Dear colleague,

My first estimate below, of how long you may leave next-nearest hopping out of a graphene ribbon model, is \textbf{wrong}: it keeps a multiple of the identity in the difference of two Hamiltonians and so counts a global phase as an error. I take it to its wrong answer, show you the symptom and the faulty line, and then mend it.

\paragraph{The model and your question.}
Take one electron, with orthonormal orbitals on the sites $(x,y)$, $x=0,\dots,4$, $y=0,\dots,5$. Bonds join $(x,y)$ to $(x+1,y)$, and also to $(x,y+1)$ when $x+y$ is even, which makes a honeycomb ribbon with armchair edges along $y$. The matrix $A$ has entry 1 for bonded pairs, and $B$ has entry 1 for next-nearest pairs, those with $(|\Delta x|,|\Delta y|)=(2,0)$ or $(1,1)$; their other entries vanish. With $I$ the identity, we compare
\begin{equation}
H_2=-\gamma A,\qquad H_1=H_2+V,\qquad V=-\gamma'(B+3I).
\label{eq:model}
\end{equation}
I assume $\gamma=3$~eV and $\gamma'=0.1$~eV, so every number below belongs to this model. Each next-nearest pair shares one neighbour, so $B=A^2-Z$, where $Z$ is the diagonal matrix of coordination numbers, and
\begin{equation}
V=-\gamma'\,(A^2+3I-Z).
\label{eq:square}
\end{equation}
The term $3I$ is a choice of energy zero: it would leave the zero modes of $A$ at zero energy if every atom had three neighbours. Diagonalising $V$ gives the lowest and highest eigenvalues $v_-=-0.731$~eV and $v_+=-0.0630$~eV.

For the general steps, let $H_1(t)$ and $H_2(t)$ be finite Hermitian matrices, continuous in time, and let $V=H_1-H_2$. The propagators obey $i\hbar\,\partial_tU_k(t,t_0)=H_k(t)U_k(t,t_0)$ with $U_k(t_0,t_0)=I$, and $T=t-t_0\ge0$. The norm of a matrix is the operator norm, which for a Hermitian matrix is the largest absolute eigenvalue.

Start both evolutions from one normalised state $\psi$ and write $\psi_k=U_k\psi$. On a plane containing $\psi_1$ and $\psi_2$, the difference of their projectors has eigenvalues $\pm D$, where
\begin{equation}
D=\sqrt{1-|\langle\psi_1|\psi_2\rangle|^2}.
\label{eq:D}
\end{equation}
Hence $D$ is the largest difference between the two predicted probabilities of any measurement outcome. Call its maximum over initial states $D_{\max}$. Your question is when $D_{\max}$ first reaches the tolerance $\varepsilon=0.1$.

\paragraph{The wrong attempt.}
Since $\partial_sU_1(t,s)=(i/\hbar)U_1(t,s)H_1(s)$, the product rule gives
\begin{equation}
\partial_s\bigl[U_1(t,s)U_2(s,t_0)\bigr]=\frac{i}{\hbar}\,U_1(t,s)V(s)U_2(s,t_0).
\end{equation}
The bracket equals $U_1(t,t_0)$ at $s=t_0$ and $U_2(t,t_0)$ at $s=t$, so integration yields the Duhamel formula
\begin{equation}
U_1(t,t_0)-U_2(t,t_0)=-\frac{i}{\hbar}\int_{t_0}^{t}U_1(t,s)V(s)U_2(s,t_0)\,ds.
\label{eq:duhamel}
\end{equation}
Unitary factors preserve the norm, and the triangle inequality gives
\begin{equation}
\|U_1-U_2\|\le\frac{1}{\hbar}\int_{t_0}^{t}\|V(s)\|\,ds.
\label{eq:raw}
\end{equation}
For the constant $V$ of the ribbon, $U_1-U_2=-iVT/\hbar+O(T^2)$, so this bound is attained to first order in $T$. I take that distance, with $V$ as it stands, for the worst discrepancy you could measure:
\begin{equation}
D_{\max}=\frac{\|V\|\,T}{\hbar}+O(T^2)\qquad\mbox{(wrong)}.
\label{eq:wrong}
\end{equation}
Keeping the linear term, with $\|V\|=0.731$~eV, I conclude that the tolerance is reached at
\begin{equation}
T_{\rm w}=\frac{\varepsilon\hbar}{\|V\|}=0.0900\ \mbox{fs}\qquad\mbox{(wrong)}.
\label{eq:Tw}
\end{equation}

\paragraph{The symptom.}
Delete the term $3I$ from (\ref{eq:model}). This multiplies $\psi_1$ by a phase and leaves $D$ unchanged at all times. Yet $\|V\|$ becomes $\gamma'\|B\|=0.431$~eV, and (\ref{eq:Tw}) moves to 0.153~fs. My answer to a question about probabilities depends on the zero of energy.

You can also compute $D_{\max}$ directly. The overlap in (\ref{eq:D}) is the complex conjugate of $\langle\psi|W|\psi\rangle$, with $W=U_2^\dagger U_1$ unitary. As $\psi$ varies, this expectation value fills the convex hull of the eigenvalues of $W$. If these span an arc $\Theta<\pi$ of the unit circle, the point of the hull nearest the origin is the midpoint of the chord joining the ends of the arc, at distance $\cos(\Theta/2)$. Therefore
\begin{equation}
D_{\max}=\sin(\Theta/2).
\label{eq:arc}
\end{equation}
Exponentiating the two ribbon Hamiltonians gives $D_{\max}=0.0456$ at $T_{\rm w}$, less than half the value I claimed.

\paragraph{The faulty line.}
Equations (\ref{eq:duhamel}) and (\ref{eq:raw}) are correct; the fault is (\ref{eq:wrong}), where I passed from operators to probabilities without removing a multiple of the identity. For $V=cI$ with constant real $c$, we have $U_1=e^{-icT/\hbar}U_2$, so $\|U_1-U_2\|=2|\sin(cT/2\hbar)|$ while $D=0$. In the ribbon, the first-order distance $\|V\|T/\hbar$ is attained on the eigenvector of $V$ with eigenvalue $v_-$. To that order, $\psi_1$ and $\psi_2$ then differ by a phase factor, which cancels from every probability.

\paragraph{The mended derivation.}
For any continuous real function $c(s)$, the Hamiltonian $H_1-cI$ has the propagator $e^{i\phi}U_1$, where $\phi=\hbar^{-1}\int_{t_0}^{t}c(s)\,ds$. Applying (\ref{eq:raw}) to this Hamiltonian and $H_2$ gives
\begin{equation}
\|e^{i\phi}U_1-U_2\|\le\frac{1}{\hbar}\int_{t_0}^{t}\|V(s)-c(s)I\|\,ds.
\end{equation}
At each instant the integrand is $\max(v_+-c,\;c-v_-)$. It is least when $c$ is the midpoint of the spectrum, and then equals the half-width $w$:
\begin{equation}
c=\frac{v_++v_-}{2},\qquad w=\frac{v_+-v_-}{2}.
\end{equation}
With $r=|\langle\psi_1|\psi_2\rangle|\le1$, we have
\begin{equation}
D^2=(1+r)(1-r)\le2(1-r)\le\|e^{i\phi}\psi_1-\psi_2\|^2,
\end{equation}
and consequently
\begin{equation}
D_{\max}\le\|e^{i\phi}U_1-U_2\|\le\frac{1}{\hbar}\int_{t_0}^{t}w(s)\,ds.
\label{eq:mended}
\end{equation}
A shift of the energy zero moves $v_+$ and $v_-$ together and leaves $w$ unchanged, so the symptom is gone.

The coefficient in (\ref{eq:mended}) cannot be lowered. For constant Hamiltonians and short times, $W=e^{-iK}$ with Hermitian $K=VT/\hbar+O(T^2)$, and expanding (\ref{eq:D}) gives
\begin{equation}
D^2=\bigl(\langle V^2\rangle-\langle V\rangle^2\bigr)\frac{T^2}{\hbar^2}+O(T^3),
\end{equation}
with averages taken in $\psi$. An equal superposition of eigenvectors belonging to $v_+$ and $v_-$ has variance $w^2$. Together with (\ref{eq:mended}), this gives the replacement for (\ref{eq:wrong}):
\begin{equation}
D_{\max}=\frac{wT}{\hbar}+O(T^2).
\label{eq:right}
\end{equation}

The identity also drops out of your sensitivity to a parameter $\lambda$, such as $\gamma'$. Let $H$ be continuously differentiable in $\lambda$, put $H_1=H(\lambda+\delta)$ and $H_2=H(\lambda)$ in (\ref{eq:duhamel}), divide by $\delta$ and let $\delta\to0$. Since $U_1\to U_2=U$ by (\ref{eq:raw}),
\begin{equation}
\frac{\partial U(t,t_0)}{\partial\lambda}=-\frac{i}{\hbar}\int_{t_0}^{t}U(t,s)\,\frac{\partial H(s)}{\partial\lambda}\,U(s,t_0)\,ds=-iU(t,t_0)\,G,
\end{equation}
where $G=\hbar^{-1}\int_{t_0}^{t}U^\dagger(s,t_0)\,\partial_\lambda H(s)\,U(s,t_0)\,ds$. For a state $\psi$ and a projector $P$ independent of $\lambda$, the probability $p=\langle\psi|U^\dagger PU|\psi\rangle$ therefore obeys
\begin{equation}
\frac{\partial p}{\partial\lambda}=i\,\langle\psi|\,[G,\,U^\dagger PU]\,|\psi\rangle.
\end{equation}
A multiple of the identity in $\partial_\lambda H$ adds a multiple of the identity to $G$, which the commutator removes.

\paragraph{The size of the error.}
For our ribbon, $c=-0.397$~eV and $w=0.334$~eV. Because $\|V\|=w+|c|$, the slip inflates the bound, and the initial growth rate of $D_{\max}$, by the factor
\begin{equation}
\frac{\|V\|}{w}=1+\frac{|c|}{w}=2.19.
\end{equation}
In (\ref{eq:square}), both $A^2$ and $3I-Z$ are positive semidefinite, so $v_+\le0$ and $|c|\ge w$. With this energy zero, the factor is thus at least 2 for longer and wider ribbons built by the same rule as well.

The mended bound guarantees $D_{\max}\le\varepsilon$ at all times up to
\begin{equation}
T_{\rm m}=\frac{\varepsilon\hbar}{w}=0.197\ \mbox{fs}.
\end{equation}
The table sets each bound beside the quantity it controls, computed from the matrix exponentials and (\ref{eq:arc}).

\begin{center}
\begin{tabular}{lccccc}
\hline
Time & $T$ (fs) & $\|V\|T/\hbar$ & $\|U_1-U_2\|$ & $wT/\hbar$ & $D_{\max}$\\
\hline
$T_{\rm w}$ & 0.0900 & 0.100 & 0.0999 & 0.0457 & 0.0456\\
$T_{\rm m}$ & 0.197 & 0.219 & 0.218 & 0.100 & 0.0994\\
$1.05\,T_{\rm m}$ & 0.207 & 0.230 & 0.229 & 0.105 & 0.104\\
\hline
\end{tabular}
\end{center}

In the last row $D_{\max}$ exceeds $\varepsilon$, so by continuity it first reaches the tolerance between 0.197 and 0.207~fs. For any initial state and any measurement on this model ribbon, you may therefore drop $\gamma'$ at your tolerance up to 0.197~fs, which is 2.19 times as long as my wrong attempt allowed.

The plot below follows the two bounds and the two exact quantities of the table as functions of $T/T_{\rm m}$, with $\gamma=3$~eV and $\gamma'=0.1$~eV held fixed. Each bound lies close above the quantity it controls, but the operator distance $\|U_1-U_2\|$, which also counts the global phase, initially grows 2.19 times as fast as $D_{\max}$. It is this distance that reaches $\varepsilon=0.1$ near $T_{\rm w}$, while $D_{\max}$, the discrepancy you could measure, gets there only just after $T_{\rm m}$.

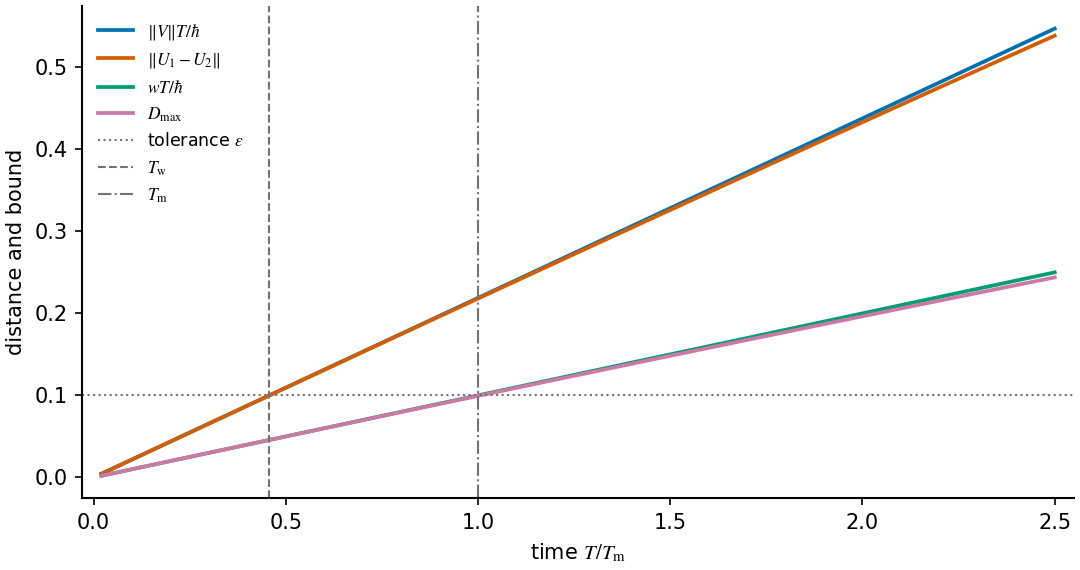

